Dear colleague,

The valley moment and the Landau levels of a massive Dirac band rest on an assumption that small wave vectors do not justify: the free-electron kinetic energy $\hbar^2k^2/2m_0$ is left out of the Hamiltonian. Below I restore it. The moment keeps its value, but its link to the band masses changes, and so do the Landau levels.

\textbf{Conventions and the starting result.} The electron has charge $-e$ with $e>0$ and free mass $m_0$. The field $B>0$ points along $+z$, the index $\tau=\pm1$ labels the valleys, and $\mathbf k$ is measured from the valley point. With a gap $D>0$ and a velocity $v>0$, the Dirac Hamiltonian is
\begin{equation}
H_\tau=\hbar v(\tau k_x\sigma_x+k_y\sigma_y)+\frac D2\,\sigma_z .
\end{equation}
Its bands are $\pm\mathcal E_k$ with $\mathcal E_k=\sqrt{D^2/4+\hbar^2v^2k^2}$, and both edges have the mass $m^*=D/2v^2$. The standard statements are these. The orbital moment is $m_z=-\tau e\hbar v^2D/(D^2+4\hbar^2v^2k^2)$ in both bands, with magnitude $e\hbar/2m^*$ at the edge. The Landau levels are $\pm\sqrt{D^2/4+2n\hbar^2v^2/l^2}$ for $n\ge1$, with $l^2=\hbar/eB$, and a single $n=0$ level sits at $-\tau D/2$.

\textbf{Where the assumption enters.} Take one electron in a periodic potential and write its state as $e^{i\mathbf k\cdot\mathbf r}$ times a combination of the two edge Bloch functions $c$ and $v$ of a valley. The kinetic energy acting on this combination is
\begin{equation}
\frac{(\mathbf p+\hbar\mathbf k)^2}{2m_0}=\frac{p^2}{2m_0}+\frac{\hbar\,\mathbf k\cdot\mathbf p}{m_0}+\frac{\hbar^2k^2}{2m_0}.
\end{equation}
The first term, together with the potential, gives the edge energies $\pm D/2$. The second gives the Dirac coupling if $\langle c|\mathbf p|v\rangle=m_0v(\tau,-i)$ and the diagonal momentum elements vanish. The third is a number times the unit matrix, and the Dirac Hamiltonian drops it. I keep the other premises: two states per valley, no spin-orbit coupling, and a field that enters through $\hbar\mathbf k\to\mathbf p+e\mathbf A$ acting on the envelope functions. The Hamiltonian to study is therefore
\begin{equation}
\tilde H_\tau=H_\tau+\frac{\hbar^2k^2}{2m_0}.
\end{equation}

Dropping the last term looks harmless near the edge, since it is of second order in $k$ while the Dirac coupling is of first order. The coupling, however, acts between states separated by $D$, so its effect on the band energy is also of second order. Expanding the bands of $\tilde H_\tau$ gives
\begin{equation}
E_\pm(k)=\pm\frac D2+\frac{\hbar^2k^2}{2}\left(\frac1{m_0}\pm\frac1{m^*}\right)+O(k^4).
\end{equation}
The ratio of the dropped part to the retained part is
\begin{equation}
r=\frac{m^*}{m_0}=\frac{D}{2m_0v^2},
\end{equation}
and it does not depend on $k$. The condition for dropping the term is thus $D\ll2m_0v^2$, a condition on the gap. For $r<1$ the electron mass $m_c$ and the hole mass $m_v$, both counted positive, obey
\begin{equation}
\frac1{m_c}=\frac1{m^*}+\frac1{m_0},\qquad
\frac1{m_v}=\frac1{m^*}-\frac1{m_0}.
\end{equation}

\textbf{The moment.} For a state $u$ of energy $E$, and with the other band written $u'$, $E'$, the orbital moment of charge $-e$ is
\begin{equation}
m_z=\frac e\hbar\,\mathrm{Im}\,\langle\partial_{k_x}u|(\tilde H_\tau-E)|\partial_{k_y}u\rangle
=-\frac e\hbar\,\frac{\mathrm{Im}\left[\langle u|\partial_{k_x}\tilde H_\tau|u'\rangle\langle u'|\partial_{k_y}\tilde H_\tau|u\rangle\right]}{E-E'} .
\end{equation}
The second form follows from $\langle u'|\partial_{k_j}u\rangle=\langle u'|\partial_{k_j}\tilde H_\tau|u\rangle/(E-E')$.

The added term enters neither factor. It shifts both bands equally, so $E-E'$ is unchanged. Its $k$ derivative is a multiple of the unit matrix, which has no element between orthogonal states. What remains is the Dirac part. With $|u'\rangle\langle u'|=1-|u\rangle\langle u|$, the bracket becomes
\begin{equation}
\tau\hbar^2v^2\left[\langle\sigma_x\sigma_y\rangle-\langle\sigma_x\rangle\langle\sigma_y\rangle\right],
\end{equation}
whose imaginary part is $\tau\hbar^2v^2\langle\sigma_z\rangle$. In the conduction band $\langle\sigma_z\rangle=D/2\mathcal E_k$ and $E-E'=2\mathcal E_k$; in the valence band both change sign. Hence in both bands
\begin{equation}
m_z=-\tau\,\frac{e\hbar v^2D}{D^2+4\hbar^2v^2k^2}.
\end{equation}
The moment as a function of $v$, $D$ and $k$ survives without correction. Its expression through a band mass does not. With $\mu_B=e\hbar/2m_0$, the edge value satisfies
\begin{equation}
|m_z|=\frac{e\hbar}{2m_c}-\mu_B=\frac{e\hbar}{2m_v}+\mu_B=\frac{e\hbar}{4}\left(\frac1{m_c}+\frac1{m_v}\right).
\end{equation}
If you insert the electron mass into $e\hbar/2m$, you overestimate the moment by one Bohr magneton; with the hole mass you underestimate it by the same amount. The mean of the two inverse masses gives the right value.

\textbf{The Landau levels.} Let $\mathbf q=(\mathbf p+e\mathbf A)/\hbar$. Then $[q_x,q_y]=-i/l^2$, so $a=l(q_x-iq_y)/\sqrt2$ obeys $[a,a^\dagger]=1$, and
\begin{equation}
\frac{\hbar^2q^2}{2m_0}=\hbar\omega_0\left(a^\dagger a+\frac12\right),\qquad \hbar\omega_0=\frac{\hbar eB}{m_0}=2\mu_BB .
\end{equation}
Define $\lambda=\sqrt2\,\hbar v/l$. For $\tau=+1$ the coupling in the upper right corner is $\lambda a$, and for $n\ge1$ the states $(|n-1\rangle,0)$ and $(0,|n\rangle)$ form a closed pair with the matrix
\begin{equation}
\begin{pmatrix}
\frac D2+\hbar\omega_0\left(n-\frac12\right)&\lambda\sqrt n\\
\lambda\sqrt n&-\frac D2+\hbar\omega_0\left(n+\frac12\right)
\end{pmatrix}.
\end{equation}
For $\tau=-1$ the coupling is $-\lambda a^\dagger$, the pair is $(|n\rangle,0)$ and $(0,|n-1\rangle)$, and the two oscillator energies trade places. Both cases are contained in
\begin{equation}
E_{n,\tau}^{\pm}=n\hbar\omega_0\pm\sqrt{\frac{(D-\tau\hbar\omega_0)^2}{4}+\frac{2n\hbar^2v^2}{l^2}},\qquad n\ge1 .
\end{equation}
One state per valley has no partner: $(0,|0\rangle)$ for $\tau=+1$ and $(|0\rangle,0)$ for $\tau=-1$. Its energy is
\begin{equation}
E_{0,\tau}=-\tau\frac D2+\frac{\hbar\omega_0}2 .
\end{equation}
The asymmetry of the $n=0$ level therefore persists. Both of these levels rise by $\mu_BB$, and their separation remains $D$.

To first order in the restored term, with $\mathcal E_n=\sqrt{D^2/4+n\lambda^2}$,
\begin{equation}
E_{n,\tau}^{\pm}\simeq\pm\mathcal E_n+\hbar\omega_0\left(n\mp\frac{\tau D}{4\mathcal E_n}\right),\qquad n\ge1.
\end{equation}
This is the first correction to the standard levels. Its first part changes the level spacing. Its second part has opposite signs in the two valleys and so removes the valley degeneracy that the Dirac model gives for $n\ge1$. In the conduction band the splitting is
\begin{equation}
E_{n,-}^{+}-E_{n,+}^{+}\simeq\hbar\omega_0\,\frac{D}{2\mathcal E_n},
\end{equation}
which tends to $2\mu_BB$ when $n\lambda^2\ll D^2$. A spin Zeeman energy cancels from this difference if you compare levels of equal spin projection.

\textbf{A check between the two halves.} Let $\omega^*=eB/m^*$. To first order in $B$ the conduction levels are
\begin{equation}
E_{n,\tau}^{+}\simeq\frac D2+\left(n-\frac\tau2\right)\hbar(\omega^*+\omega_0)+\frac\tau2\,\hbar\omega^* .
\end{equation}
The middle term is the ladder of a particle of mass $m_c$, since $n-\tau/2$ runs through $1/2,3/2,\dots$ in each valley. The last term is $-m_zB$ with the edge moment found above. The restored kinetic energy thus appears in the ladder and not in the moment. It follows that the lowest conduction levels of the two valleys, $n=1$ for $\tau=+1$ and $n=0$ for $\tau=-1$, differ by $\hbar\omega^*=2|m_z|B$ to first order in $B$. That difference gives you the moment directly, whereas the spacing within one valley gives you $m_c$.

\textbf{Size in a model of monolayer MoS$_2$.} I assume a gap $D$ of 1.7 eV and a coupling $\hbar v$ of 3.5 eV\,\AA; the numbers below belong to this model. The energy $2m_0v^2$ is 3.22 eV, so the gap is not small beside it, and
\begin{equation}
r=\frac{m^*}{m_0}=0.529 .
\end{equation}
The dropped term is more than half of the retained one. The common Dirac mass of 0.529 $m_0$ splits into an electron mass of 0.346 $m_0$ and a hole mass of 1.12 $m_0$.

The electron and hole masses merge with the common Dirac mass at small gap and move apart as the gap grows, the hole mass rising much faster than the electron mass. The plot shows the three edge masses against $D$, with $\hbar v$ held at 3.5 eV\,\AA; the vertical line marks the gap of the model.

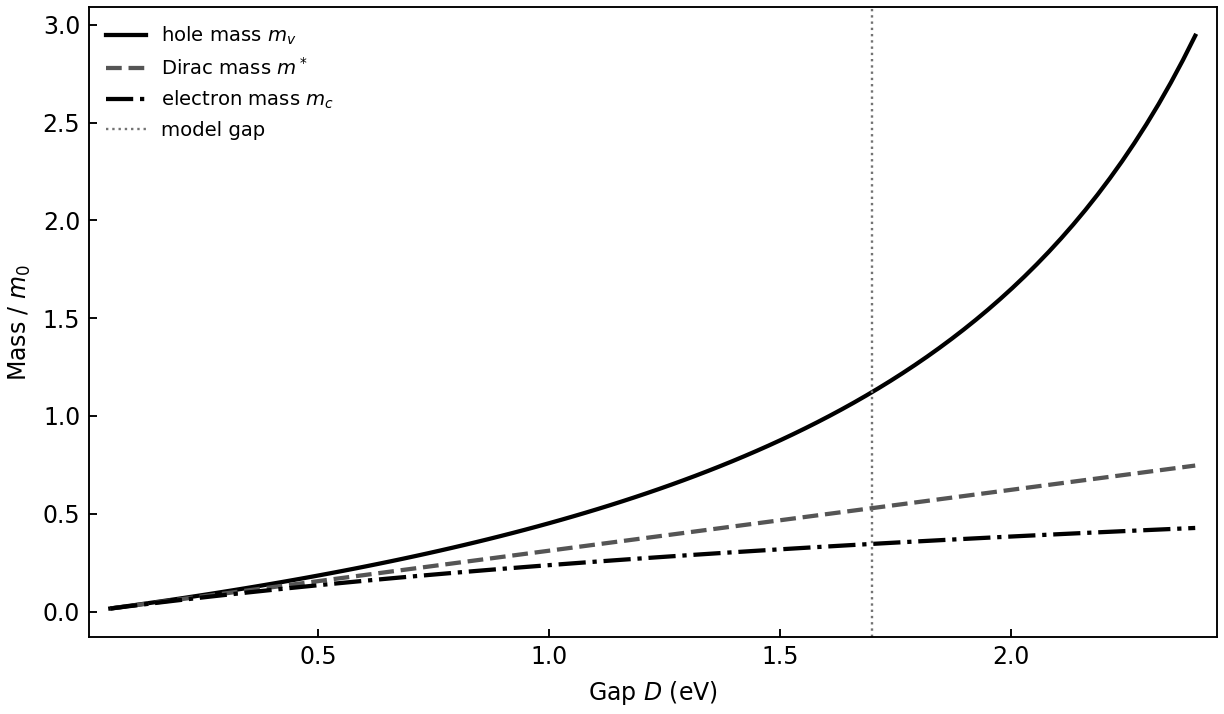

The edge moment is 1.89 $\mu_B$ in magnitude. The rule $e\hbar/2m$ would return 2.89 $\mu_B$ from the electron mass and 0.891 $\mu_B$ from the hole mass. Likewise, a velocity extracted from the electron mass through $v=\sqrt{D/2m_c}$ would be too large by the factor $\sqrt{1+r}$, which is 1.24.

At a field of 10 T, $\hbar\omega^*$ is 2.19 meV and $\hbar\omega_0$ is 1.16 meV. The conduction levels, in meV above $D/2$, are:

\begin{center}
\begin{tabular}{cccc}
$n$ & Dirac model & restored, $\tau=+1$ & restored, $\tau=-1$\\
\hline
0 & 0 ($\tau=-1$ only) & none & 0.579\\
1 & 2.19 & 2.77 & 3.92\\
2 & 4.37 & 6.11 & 7.26
\end{tabular}
\end{center}

The valley splitting of the $n=1$ level is 1.15 meV, where the Dirac model gives zero. To first order in $B$, the spacing within a valley is 3.35 meV in the conduction band and 1.03 meV in the valence band, instead of 2.19 meV in both.

For your analysis this means fitting $m_c$ and $m_v$ separately and taking the moment from the mean of their inverses. Within the two-state model, the difference of the inverses must then equal $2/m_0$, which tests the model without knowledge of $D$ or $v$.

With best regards,

A theorist